The power-gain limit set by channel resistance in a long-channel MOSFET

1. Result and conventions

A transistor whose gate electrode has no resistance still absorbs signal power at its gate, because the charge that the gate induces has to enter and leave through a resistive channel. For a long-channel device in saturation, the loss at low frequency is that of a resistance

Ri = 1/(5gm)   (1)

in series with the gate-source capacitance Cgs, where gm is the transconductance. With zero gate-metal resistance, zero gate-drain capacitance Cgd and an output conductance gds, the extrapolated power-gain limit is

fmax = (fT/2) √(5gm/gds),   with fT = gm/(2πCgs).   (2)

The quotient A = gm/gds is the intrinsic voltage gain, so A fixes the ratio fmax/fT = √(5·A)/2. We derive (1) and (2) twice: from the admittances of the channel in the frequency domain, and from the work done on the gate during one cycle in the time domain.

The device is in the common-source connection, with the gate as port 1 and the drain as port 2. Gate and drain currents count as positive into the device. Phasors are peak amplitudes with the time factor exp(jωt), where ω = 2πf, and a star marks the complex conjugate.

The current gain h21 is the drain signal current divided by the gate signal current, with the drain voltage held fixed. The power gain G is the largest ratio, over all passive loads, of the signal power delivered to the load to the signal power absorbed at the gate. The two extrapolated frequencies are defined by

fT = lim f |h21|,   fmax = lim f √G,   both for f → 0.   (3)

They are thus the frequencies at which the low-frequency asymptotes, |h21| = fT/f and G = (fmax/f)², reach unity.

2. The channel model

Take an n-channel, fully depleted silicon-on-insulator (SOI) transistor of gate length L, width W and gate capacitance per area Cox, and write C0 = WLCox. The model has six premises.

P1. The channel electrons form a sheet that couples capacitively to the gate alone. The capacitance through the buried oxide is set to zero, and the depletion charge of the film is fixed, so the threshold voltage VT is a constant.

P2. The gradual-channel approximation holds in strong inversion. The electron charge per area is −Cox u, where u = VG − VT − Vc is the local overdrive, VG the gate voltage and Vc the local channel potential.

P3. The current is a drift current with constant mobility μ. No charge is generated, recombines or leaks through the gate dielectric.

P4. The source is grounded and the device is saturated: u vanishes at the drain end of the channel, and this end does not move.

P5. The output conductance is a separate, frequency-independent small-signal element gds > 0 between drain and source. It does not alter the channel equations.

P6. Gate, source and drain have no series resistance, and there is no overlap or fringe capacitance.

Measure x from the drain end toward the source, and put ξ = x/L. The drain is then at ξ = 0 and the source at ξ = 1. Let I(ξ,t) be the conventional current in the direction of increasing ξ. By P2 and P3, I = −μWCox u ∂Vc/∂x. Since VG and VT do not depend on x, we have ∂u/∂x = −∂Vc/∂x, and therefore

I = (μC0/(2L²)) ∂(u²)/∂ξ.   (4)

The electron charge per unit of ξ is −C0u, so conservation of charge reads

∂I/∂ξ = C0 ∂u/∂t.   (5)

With V(t) = VG − VT for the gate overdrive, P4 gives the boundary conditions

u(0,t) = 0,   u(1,t) = V(t).   (6)

Apart from a constant, the gate charge Q is the opposite of the channel charge. The channel's contribution ID to the drain current, and the gate current IG, are

ID = I(0,t),   IG = dQ/dt = I(1,t) − I(0,t),   with Q = C0 ∫₀¹ u dξ.   (7)

The drain voltage appears nowhere in (4) to (7). It therefore cannot change the gate charge, and Cgd = 0 follows from the premises.

At a constant overdrive V0, equation (5) makes I uniform, and (4) then makes u² linear in ξ. The steady state is

u = V0√ξ,   ID = μC0V0²/(2L²),   Q = (2/3)C0V0.   (8)

Differentiating ID and Q with respect to V0 gives

gm = μC0V0/L²,   Cgs = (2/3)C0.   (9)

The channel has one characteristic angular frequency,

ω0 = μV0/L² = gm/C0,   so that gm/Cgs = (3/2)ω0.   (10)

Both derivations start from (4) to (10), and neither uses a result of the other.

3. First derivation: admittances in the frequency domain

Step 1. Linearize the channel equations.

Add a small signal of phasor vg to the gate voltage. Because (4) is linear in u², we describe the response by the change of u², through a phasor p(ξ):

u² = V0²ξ + 2V0 Re[p exp(jωt)],
u = V0√ξ + Re[p exp(jωt)]/√ξ.   (11)

The second line is the square root of the first, taken to first order in p. Inserting the first line into (4) and using (9) gives the phasor of the channel current,

i(ξ) = gm p′(ξ),   (12)

where a prime denotes d/dξ. Equation (5) becomes gm p″ = jωC0 p/√ξ. Introduce the normalized frequency Ω = ω/ω0 and write s = jΩ. With (6) and (10), the problem to be solved is

p″ = s p/√ξ,   p(0) = 0,   p(1) = vg.   (13)

Step 2. Solve for the profile.

Two differentiations lower a power of ξ by 2, and division by √ξ lowers it by 1/2. Equation (13) therefore links powers that differ by 3/2. The lowest power ξ^r of a series solution has no partner on the right side and must satisfy r(r − 1) = 0. The choice r = 0 violates p(0) = 0, so p is proportional to

F(ξ) = Σ b(k) s^k ξ^(1 + 3k/2),   k = 0, 1, 2, …,   with b(0) = 1.   (14)

Matching equal powers in (13) gives (1 + 3k/2)(3k/2) b(k) = b(k − 1), that is,

b(k) = 4 b(k − 1)/[3k(3k + 2)].   (15)

The ratio of successive coefficients tends to zero, so the series converges for every s. The coefficients after b(0) are 4/15, 1/45, 4/4455 and 2/93555. The terminal currents require the value of F at the source and the difference of its slopes at the two ends. Since F′(0) = 1, these are

D(s) = F(1) = Σ b(k) s^k
= 1 + (4/15)s + (1/45)s² + (4/4455)s³ + …,   (16)

M(s) = F′(1) − 1 = Σ (1 + 3k/2) b(k) s^k, summed over k ≥ 1,
= (2/3)s + (4/45)s² + (2/405)s³ + (2/13365)s⁴ + ….   (17)

The condition at the source fixes the scale of the solution: p = vg F(ξ)/D(s).

Step 3. Read off the admittances.

By (7) and (12), the channel delivers the drain signal current gm p′(0) = gm vg/D and draws the gate signal current gm[p′(1) − p′(0)] = gm vg M/D. A signal on the drain drives a current through gds and none through the gate. The admittance parameters are therefore

y11 = gm M/D,   y21 = gm/D,   y12 = 0,   y22 = gds.   (18)

Step 4. Find the input resistance.

For small s, we have M = (2s/3)(1 + 2s/15 + …) and D = 1 + 4s/15 + …. Their quotient is D/M = (3/(2·s))(1 + 2s/15 + …) = 3/(2·s) + 1/5 + …. With s = jωC0/gm, the input impedance is

1/y11 = 1/(jωCgs) + 1/(5gm) + terms that vanish as ω → 0.   (19)

This is the impedance of Cgs in series with the resistance 1/(5gm), which proves (1).

Step 5. Form the gains.

The current gain is h21 = y21/y11 = 1/M. At low frequency its magnitude tends to (3/2)/Ω = gm/(ωCgs), and definition (3) gives fT = gm/(2πCgs).

For the power gain we use Mason's unilateral gain of a linear two-port,

U = |y21 − y12|² / [4(Re y11 Re y22 − Re y12 Re y21)].   (20)

When y12 = 0 and both Re y11 and Re y22 are positive, U equals the maximum available gain. The input power is then independent of the load, so U is also the gain G defined in Section 1. From (18), |y21|² = gm²/|D|² and Re y11 = gm Re(MD*)/|D|². The factor |D|² cancels, leaving

G = A/[4 Re(MD*)].   (21)

Put s = jΩ in (16) and (17), and use Re(MD*) = Re M Re D + Im M Im D. The coefficient of Ω² is −4/45 + 8/45 = 4/45. The coefficient of Ω⁴ is 2/13365 + 4/2025 − 8/13365 − 8/6075 = 14/66825. Hence

Re(MD*) = (4/45) Ω² [1 + (7/2970)Ω² + …].   (22)

This is positive at low frequency, as the use of (20) requires. By (10), Ω = (3/2) f/fT, so that (4/45)Ω² = (f/fT)²/5. Equation (21) becomes

G = (5/4)A(fT/f)² / [1 + (7/2970)Ω² + …].   (23)

As f → 0 the bracket tends to 1, and f√G tends to (fT/2)√(5·A). This proves (2).

4. Second derivation: work per cycle in the time domain

This route keeps the nonlinear equations and drives the gate slowly. It finds how far the gate charge lags behind the voltage, converts the lag into work, and compares that work with the energy the drain can deliver.

Step 1. Separate the lag from the steady profile.

Let V(t) be positive and periodic, with angular frequency ω. Write u² as the steady profile belonging to the instantaneous overdrive, plus a remainder w:

u² = V²ξ + w(ξ,t).   (24)

By (6), w vanishes at both ends. The term V²ξ has no curvature in ξ, so (4) and (5) combine to

∂²w/∂ξ² = (2L²/μ) ∂u/∂t.   (25)

The right side contains a time derivative, which makes w a quantity of first order in the rate of the drive. To that order we may use u = V√ξ on the right, so that ∂u/∂t = (dV/dt)√ξ. Integrating √ξ twice gives (4/15)ξ^(5/2) plus a linear function, and the two end conditions fix that function. The result is

w = (8L²/(15μ)) (dV/dt) (ξ^(5/2) − ξ).   (26)

Step 2. Find the gate charge.

The size of w relative to the first term of (24) obeys

|w|/(V²ξ) = (8L²/(15μV²)) |dV/dt| (1 − ξ^(3/2)) ≤ (8L²/(15μV²)) |dV/dt|.   (27)

A slow drive thus makes the remainder relatively small along the whole channel, including the drain end where u vanishes. We may expand the square root of (24) as u = V√ξ + w/(2·V√ξ), which gives

u = V√ξ + (4L²/(15μV)) (dV/dt) (ξ² − √ξ).   (28)

The integral of √ξ over the channel is 2/3, and that of ξ² − √ξ is 1/3 − 2/3 = −1/3. By (7), the gate charge is

Q = (2/3)C0V − (4C0L²/(45μV)) dV/dt.   (29)

The charge is below its steady value while the gate voltage rises, and above it while the voltage falls. Over one cycle, the point (V, Q) therefore traces a loop of nonzero area.

Step 3. Evaluate the work done on the gate.

The source that drives the gate does the work E = ∮ VG dQ per cycle. The constant VT contributes nothing, because Q returns to its starting value. Integration by parts then gives E = ∮ V dQ = −∮ Q dV. The first term of (29) drops out, since ∮ V dV = 0, and the second leaves

E = (4C0L²/(45μ)) ∮ (1/V) (dV/dt)² dt.   (30)

To leading order the gate current is IG = (2/3)C0 dV/dt, so (dV/dt)² = 9IG²/(4C0²). The numerical factors combine to (4/45)(9/4) = 1/5. Writing gm(V) = μC0V/L² for the transconductance at the instantaneous overdrive, we obtain

E = ∮ IG²/[5gm(V)] dt.   (31)

The gate absorbs the same work per cycle as a resistor of value 1/(5gm) carrying the gate current. This proves (1).

Now take V = V0 + Va cos ωt, with an amplitude Va ≪ V0. Then gm(V) may be replaced by its bias value gm. The gate current has the amplitude ωCgsVa, and its mean square is half the square of this amplitude. The mean input power, ωE/(2π), is

Pin = ω²Cgs²Va²/(10gm).   (32)

Step 4. Find the largest output power.

Equations (4), (24) and (26), evaluated at ξ = 0, give

ID = μC0V²/(2L²) − (4/15)C0 dV/dt.   (33)

The second term vanishes as ω → 0, and the signal part of the first is i0(t) = gmVa cos ωt. The ratio of drain to gate current amplitudes is then gm/(ωCgs), so (3) gives fT = gm/(2πCgs).

Let vd(t) be the signal voltage that develops at the drain. By P5 the signal current into the drain is i0 + gds vd, and the load receives the opposite of this current. Completing the square, the power delivered to the load is

−vd(i0 + gds vd) = i0²/(4gds) − gds [vd + i0/(2gds)]².   (34)

The last term cannot be positive, so no load receives more than i0²/(4gds). A resistor of value 1/gds attains this maximum, because it sets vd = −i0/(2gds). Averaging over a cycle gives

Pout = gm²Va²/(8gds).   (35)

Step 5. Divide the two powers.

The input power does not depend on the load, because the drain voltage does not enter (29). The largest power ratio at low frequency is therefore the quotient of (35) and (32):

G = 5gm³/(4gds ω²Cgs²) = (5/4)A(fT/f)².   (36)

By (3), fmax = (fT/2)√(5·A), which proves (2) a second time.

5. What each route assumes

Both routes rest on P1 to P6, so their agreement checks the reasoning within that model. Premises P1 to P4 produce equations (4) to (6), and these fix both the factor 2/3 in Cgs and the factor 1/5 in Ri. Premise P5 supplies gds as an independent parameter, so neither route predicts A. Premise P6 makes the channel the sole cause of input loss.

The first route assumes a small signal from the outset. The expansion (11) requires |p| ≪ V0ξ along the channel. Since p is proportional to ξ near the drain, a sufficiently small vg meets this condition there too. The route also assumes a sinusoidal steady state, and it relies on Mason's result, with y12 = 0 and positive input and output conductances. It places no restriction on frequency until it expands in s and takes the limit (3). Equations (18) and (21) therefore describe the model at finite frequency, wherever Re y11 is positive.

The second route assumes a slow drive from the outset. By (27), the expansion of the square root requires L²|dV/dt| ≪ μV². Leaving the time derivative of the correction in (28) out of (25) further requires ω ≪ μV/L² throughout the cycle. Each omitted term carries at least one more factor of ω than the terms kept, so it drops out of the limit (3). The route needs no two-port theorem. Its output step assumes that the drain swing, of amplitude AVa/2 at the optimum load, leaves the device saturated.

The second route does not assume a small amplitude until after (31). That equation holds for any slow periodic swing that keeps V positive and the device saturated. For a sinusoid with Va < V0, the cycle average of sin²θ/(V0 + Va cos θ) is 1/[V0 + √(V0² − Va²)], where θ = ωt. Equation (31) then gives

Pin = [ω²Cgs²Va²/(10gm)] × 2/[1 + √(1 − Va²/V0²)].   (37)

At Va = V0/2, the last factor is 1.07.

The first route thus extends to higher frequency at small amplitude, and the second to larger amplitude at low frequency. The definition of the extrapolated fmax lies in the range they share, where both the amplitude and the frequency are small.

6. The sense in which the channel sets a bound

Relax P6 by placing a resistance Rg ≥ 0 in series with the gate. The voltage that reaches the intrinsic gate is the applied voltage divided by 1 + Rg y11. Both y11 and y21 are divided by this factor, so h21 and fT stay the same. The real part of the new input admittance is (Re y11 + Rg|y11|²)/|1 + Rg y11|². In terms of the intrinsic admittances (18), equation (20) gives

G = |y21|²/[4gds (Re y11 + Rg|y11|²)].   (38)

At low frequency, (19) gives |y11|² → ω²Cgs² and Re y11 → ω²Cgs²Ri, while |y21| → gm. The two resistances therefore add, and

fmax/fT = 1/[2√(gds(Ri + Rg))] = (1/2) √[5·A/(1 + 5gmRg)] ≤ √(5·A)/2.   (39)

Equality holds at Rg = 0. Lowering the gate resistance brings fmax/fT up toward √(5·A)/2 and cannot carry it further. At Rg = Ri, the ratio is below this ceiling by a factor √2. Read the other way, (39) says that a target value of fmax/fT requires an intrinsic gain of at least (4/5)(fmax/fT)².

The fT in this bound is the intrinsic one, gm/(2πCgs). To see why this matters, return to Rg = 0 and add a lossless capacitance Cp between gate and source. It adds jωCp to y11 and changes neither Re y11 nor y21, so G and fmax stay the same. The current-gain limit at the terminals, however, falls to gm/(2π(Cgs + Cp)). The ratio of fmax to this lower frequency exceeds √(5·A)/2, although the power gain has not improved.

Inserting (9) into (2) expresses the two intrinsic limits through the device parameters:

fT = 3μV0/(4πL²),   fmax = [3μV0/(8πL²)] √(5·A).   (40)

At fixed A, neither the width nor the gate capacitance per area appears. Widening the device lowers Ri, but it raises gds in the same proportion, and their product stays at 1/(5·A).

7. Example: a fully depleted SOI device with L = 1 µm

Take a gate length of 1 µm and an intrinsic gain A = 100. Equation (2) gives

fmax/fT = 11.2.

This ratio needs no further data. To obtain frequencies, we assume the following parameters for a model device: a width of 20 µm, a gate dielectric of thickness 10 nm and relative permittivity 4, a mobility of 300 cm²/(V s), and an overdrive of 0.3 V. The values below belong to this model.

C0 = 70.8 fF
Cgs = 47.2 fF
gm = 0.638 mS
gds = 6.38 µS
Ri = 314 Ω
fT = 2.15 GHz
fmax = 24.0 GHz

With an assumed gate resistance of 100 Ω, equation (39) lowers fmax to 20.9 GHz and the ratio to 9.74. With Rg = 0 and an assumed capacitance Cp = 20 fF instead, fmax keeps its intrinsic value, while the current-gain limit at the terminals falls to 1.51 GHz.

For the intrinsic device, the table compares the power gain from (21), with the series (16) and (17) summed numerically, and the asymptote (36). Gains are given as 10 log₁₀ G.

f/fT | f (GHz) | Gain from (21) (dB) | Asymptote (dB)
1/10 | 0.215 | 40.97 | 40.97
1 | 2.15 | 20.95 | 20.97
3 | 6.45 | 11.22 | 11.43
10 | 21.5 | -1.13 | 0.97

At f = fT the gain lies 0.53 percent below the asymptote. Extending the gain from that point with a 1/f² law therefore reproduces (2) to better than one percent.

The extrapolated fmax itself corresponds to Ω = (3/4)√(5·A) = 16.8, which is outside the slow-drive range Ω ≪ 1. There (21) gives G = 0.55, less than unity. Solving G = 1 with (21) gives 19.6 GHz, or 0.82 times the extrapolated value. For this model device, the figure of 24.0 GHz is thus the intercept that fixes the low-frequency power gain through G = (fmax/f)², and the distributed channel reaches unity gain below it.

The extrapolation to fmax is shown in the plot, which compares the gain (21) with its asymptote (36) for the intrinsic device with A = 100 and fT = 2.15 GHz. The two curves nearly coincide up to fT, and above it the gain of the distributed channel falls increasingly below the asymptote. It crosses 0 dB at 19.6 GHz, while the asymptote crosses at fmax = 24.0 GHz.

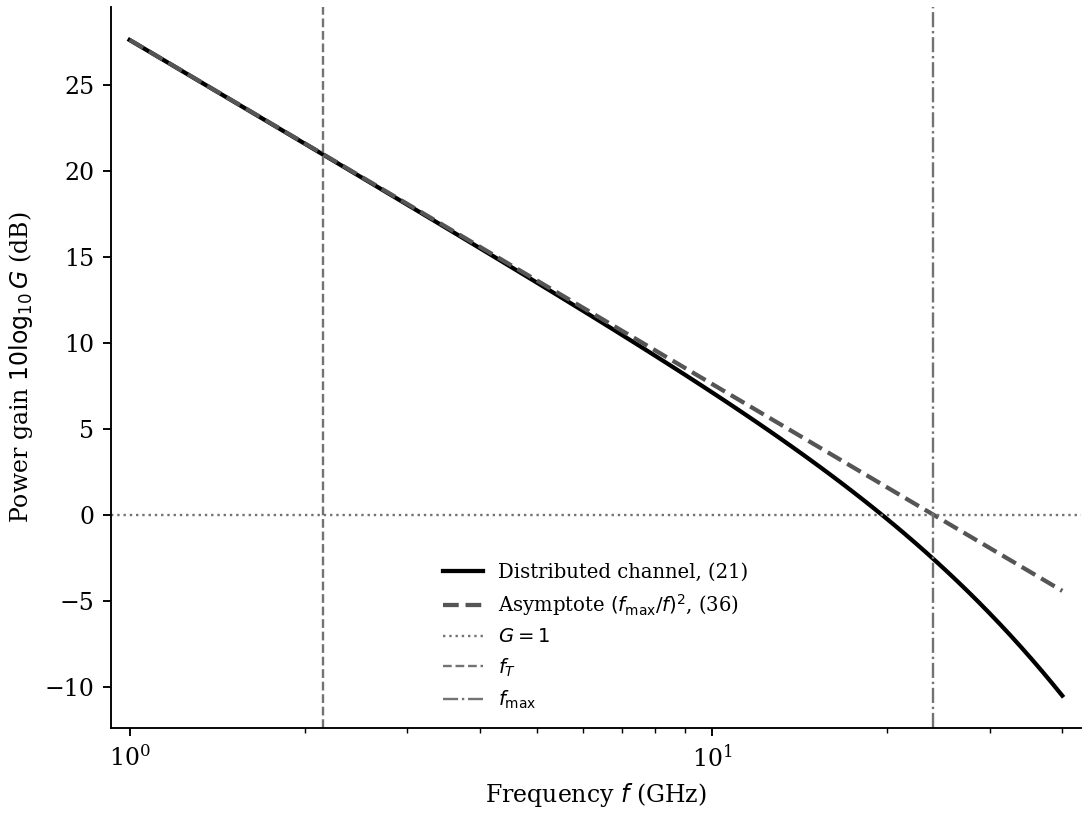

